# Notes: C–C–H bends at a hydrogen-terminated graphene edge, inferred from Hessian blocks

## Data and question

My model system is a flat graphene channel with an armchair edge. Two neighbouring edge carbons, C and C1, each carry one hydrogen, and C is also bonded to an inner carbon C2. I assume that all bond angles are $2\pi/3$, that both C–C bonds at C have the same length $b$, and that the C–H length is $a$.

For atoms $A$ and $B$ the interatomic block is $\mathbf B_{AB}=-\partial^2E/\partial\mathbf x_A\,\partial\mathbf x_B$. The values below are made for this exercise and rounded as a calculation would report them. "Transverse" means in the plane and perpendicular to the bond.

| Quantity | Value | Unit |
|---|---|---|
| C–H length $a$ | 1.09 | Å |
| C–C length $b$ | 1.42 | Å |
| H–C block, along the bond, $K_H$ | 31.8 | eV/Å² |
| H–C block, transverse, $t_H$ | 9.3 | eV/Å² |
| C1–C block, along the bond, $K_C$ | 40.7 | eV/Å² |
| C1–C block, transverse, $t_C$ | 14.7 | eV/Å² |
| H···C1 cross element $d$ | 2.6 | eV/Å² |

The element $d$ is $+\partial^2E/\partial s\,\partial s'$, where $s$ moves H and $s'$ moves C1, each perpendicular to its bond to C and in the direction that opens the angle H–C–C1. The rounding half-widths are $h=$ 0.05 eV/Å² for the Hessian data and $\ell=$ 0.005 Å for the lengths.

**Question.** Which stretch constants, which C–C–H bend constant $k_\theta$ and which C–C–C bend constant $k_\phi$ produced these data? What does the Seminario projection return for $k_\theta$?

## Forward model

I write each stretch as $\tfrac12K(r-r_0)^2$ and each bend as $\tfrac12k(\theta-\theta_0)^2$, with every term at its minimum in the given geometry. Both C–C–H bends at C share $k_\theta$. The edge pair has a mirror plane through the middle of the C–C1 bond, so the bends at C1 have the same constants. I include no cross terms and no non-bonded terms. Reflection in the sheet separates the out-of-plane motion from the in-plane blocks.

At its minimum a bend contributes $k\,\nabla\theta\,\nabla\theta^T$ to the Hessian. For the angle H–C–C$j$, let $\mathbf n_j$ and $\mathbf m_j$ be the unit vectors along which H and C$j$ move to open it. Translation invariance fixes the gradient at C:

$$\nabla_H\theta_j=\frac{\mathbf n_j}{a},\qquad \nabla_{Cj}\theta_j=\frac{\mathbf m_j}{b},\qquad \nabla_C\theta_j=-\frac{\mathbf n_j}{a}-\frac{\mathbf m_j}{b}.$$

**H–C block.** With $\mathbf u$ along the C–H bond,

$$\mathbf B_{HC}=K_H\mathbf u\mathbf u^T+k_\theta\sum_{j=1}^{2}\frac{\mathbf n_j}{a}\left(\frac{\mathbf n_j}{a}+\frac{\mathbf m_j}{b}\right)^T.$$

Here $\mathbf n_2=-\mathbf n_1$, and angles of $2\pi/3$ give $\mathbf m_1-\mathbf m_2=\mathbf n_1$. The block is therefore diagonal in the bond frame, with the transverse element

$$t_H=k_\theta\left(\frac{2}{a^2}+\frac{1}{ab}\right).$$

**C1–C block.** The bends at C that contain C1 are H–C–C1 and C1–C–C2. With $\mathbf n_1\cdot\mathbf m_1=\mathbf m_1\cdot\mathbf m_2=\tfrac12$ they contribute $k_\theta[1/b^2+1/(2ab)]+3k_\phi/(2b^2)$ to the transverse element. The bends at C1 double this:

$$t_C=k_\theta\left(\frac{2}{b^2}+\frac{1}{ab}\right)+\frac{3k_\phi}{b^2}.$$

The mirror plane makes the off-diagonal part of this block antisymmetric. I use the symmetric part $(\mathbf B+\mathbf B^T)/2$, whose in-plane eigenvectors lie along and across the bond. The bends add nothing to the element along either bond, so $K_H$ and $K_C$ are the stretch constants themselves.

## Inversion

Solving the two transverse equations in turn,

$$k_\theta=\frac{a^2b\,t_H}{a+2b},\qquad k_\phi=\frac{b^2t_C-g\,t_H}{3},\qquad g=\frac{ab(2a+b)}{a+2b}.$$

The data give $k_\theta=$ 3.99 eV/rad² and $k_\phi=$ 5.49 eV/rad².

The cross element was not used. The model requires $d=k_\theta/(ab)$, which evaluates to 2.58 eV/Å². This agrees with the reported 2.6 eV/Å² within the rounding half-width.

## How the rounding carries through

I add the absolute first-order contributions, which gives a bound for independent errors within the half-widths. For the C–C–H bend,

$$\frac{\delta k_\theta}{k_\theta}=\frac{h}{t_H}+\frac{a+4b}{a+2b}\,\frac{\ell}{a}+\frac{a}{a+2b}\,\frac{\ell}{b}.$$

For the C–C–C bend I need

$$\frac{\partial g}{\partial a}=\frac{2b(a^2+4ab+b^2)}{(a+2b)^2},\qquad \frac{\partial g}{\partial b}=\frac{2a(a^2+ab+b^2)}{(a+2b)^2},$$

and then

$$\delta k_\phi=\frac13\left[b^2h+g\,h+t_H\frac{\partial g}{\partial a}\,\ell+\left|2b\,t_C-t_H\frac{\partial g}{\partial b}\right|\ell\right].$$

| Parameter | Inferred | First-order bound | Unit |
|---|---|---|---|
| $K_H$ | 31.8 | 0.05 | eV/Å² |
| $K_C$ | 40.7 | 0.05 | eV/Å² |
| $k_\theta$ | 3.99 | 0.0569 | eV/rad² |
| $k_\phi$ | 5.49 | 0.143 | eV/rad² |

The last term in $\delta k_\phi$, from the C–C length, is the largest of the four. A further digit in $b$ therefore tightens $k_\phi$ more than a further digit in any other single datum.

## What the Seminario projection returns

For a block with eigenvalues $\lambda_i$ and orthonormal eigenvectors $\mathbf v_i$, the projection on a unit vector $\mathbf w$ is $S(\mathbf w)=\sum_i\lambda_i|\mathbf w\cdot\mathbf v_i|$. The bend estimate combines the transverse projections of the two bonds. With aligned eigenvectors these are $t_H$ and $t_C$:

$$\frac1{k_S}=\frac1{a^2t_H}+\frac1{b^2t_C}.$$

The data give $k_S=$ 8.05 eV/rad², which is 2.02 times the inferred $k_\theta$. Inserting the forward model, with $\rho=a/b$ and $\kappa=k_\phi/k_\theta$, shows where the factor comes from:

$$\frac{k_S}{k_\theta}=\frac{(2+\rho)(2+1/\rho+3\kappa)}{4+\rho+1/\rho+3\kappa}.$$

Each transverse element contains the stiffness of every bend that shares the bond. At $\rho=\kappa=1$ the ratio is 2.

The modified method multiplies each term of $1/k_S$ by a factor built from the overlap of the in-plane normals. For two bends sharing a bond at the same apex, this factor is $1+|\mathbf w\cdot\mathbf w'|^2$. In a planar sheet the normals are parallel or antiparallel, so both factors are 2 and $k_M=k_S/2=$ 4.02 eV/rad². It differs from the inferred $k_\theta$ by less than $\delta k_\theta$.

The Seminario and modified estimates are compared here with the $k_\theta$ of the forward model, as ratios plotted against $\kappa$ with $a=$ 1.09 Å and $b=$ 1.42 Å held fixed. Both ratios rise with $\kappa$, and $k_M/k_\theta$ crosses 1 close to the inferred $\kappa=$ 1.37. The agreement therefore belongs to this value of $\kappa$: the modified estimate is too low when the C–C–C bend is much softer and too high when it is much stiffer.

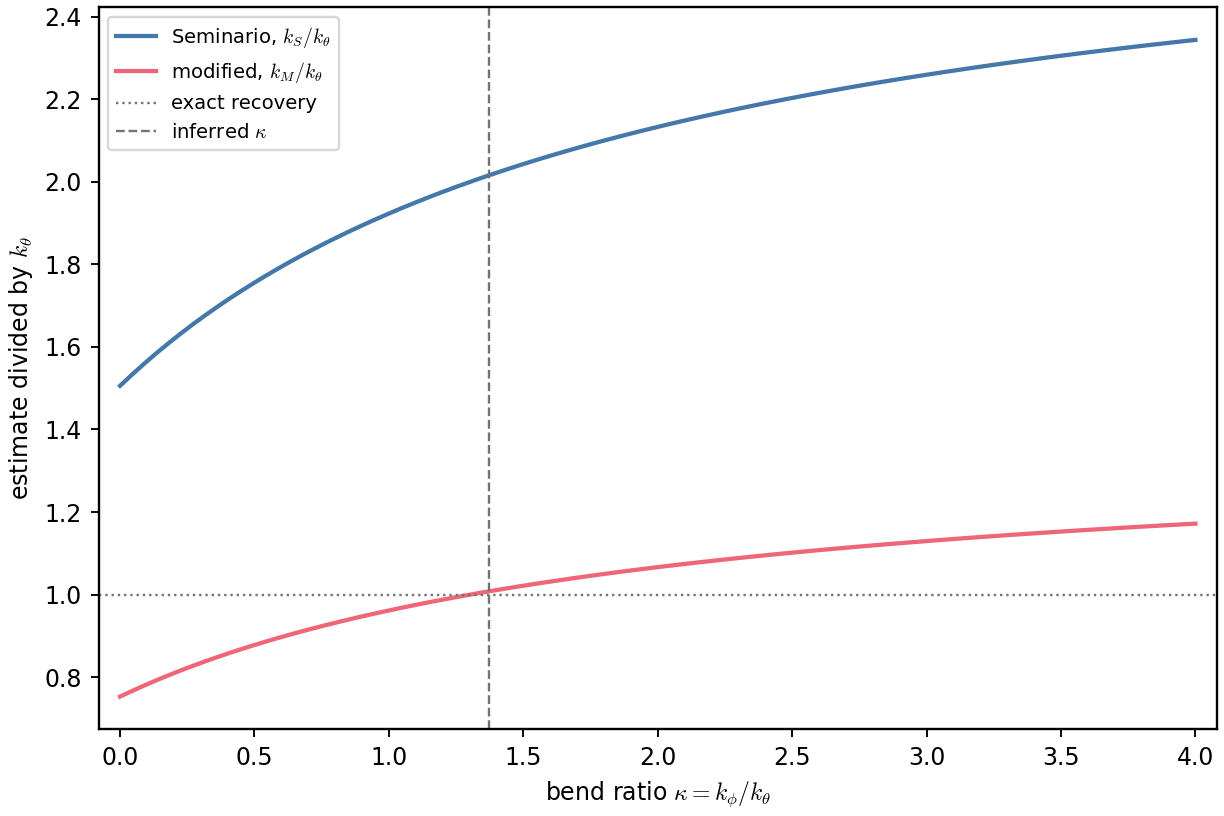

## An error the absolute value lets in

Suppose noise adds a symmetric off-diagonal element $\varepsilon$ to the H–C block. For $K_H>t_H>0$ the eigenvectors turn by $\varepsilon/(K_H-t_H)$ to first order, while the eigenvalues change at second order. The transverse projection becomes

$$S=t_H+\frac{K_H}{K_H-t_H}\,|\varepsilon|+O(\varepsilon^2).$$

The shift is positive for either sign of $\varepsilon$, and its prefactor exceeds one. With $|\varepsilon|=h$ it is 0.0707 eV/Å². Since $\partial k_M/\partial t_H=\tfrac12a^2\,(k_S/(a^2t_H))^2$, it raises $k_M$ by 0.0223 eV/rad².

The quadratic form $\mathbf w^T\mathbf B\,\mathbf w$ returns $t_H$ whatever $\varepsilon$ is. I therefore read the transverse data from the quadratic form, and the inferred $k_\theta$ and $k_\phi$ carry no such bias.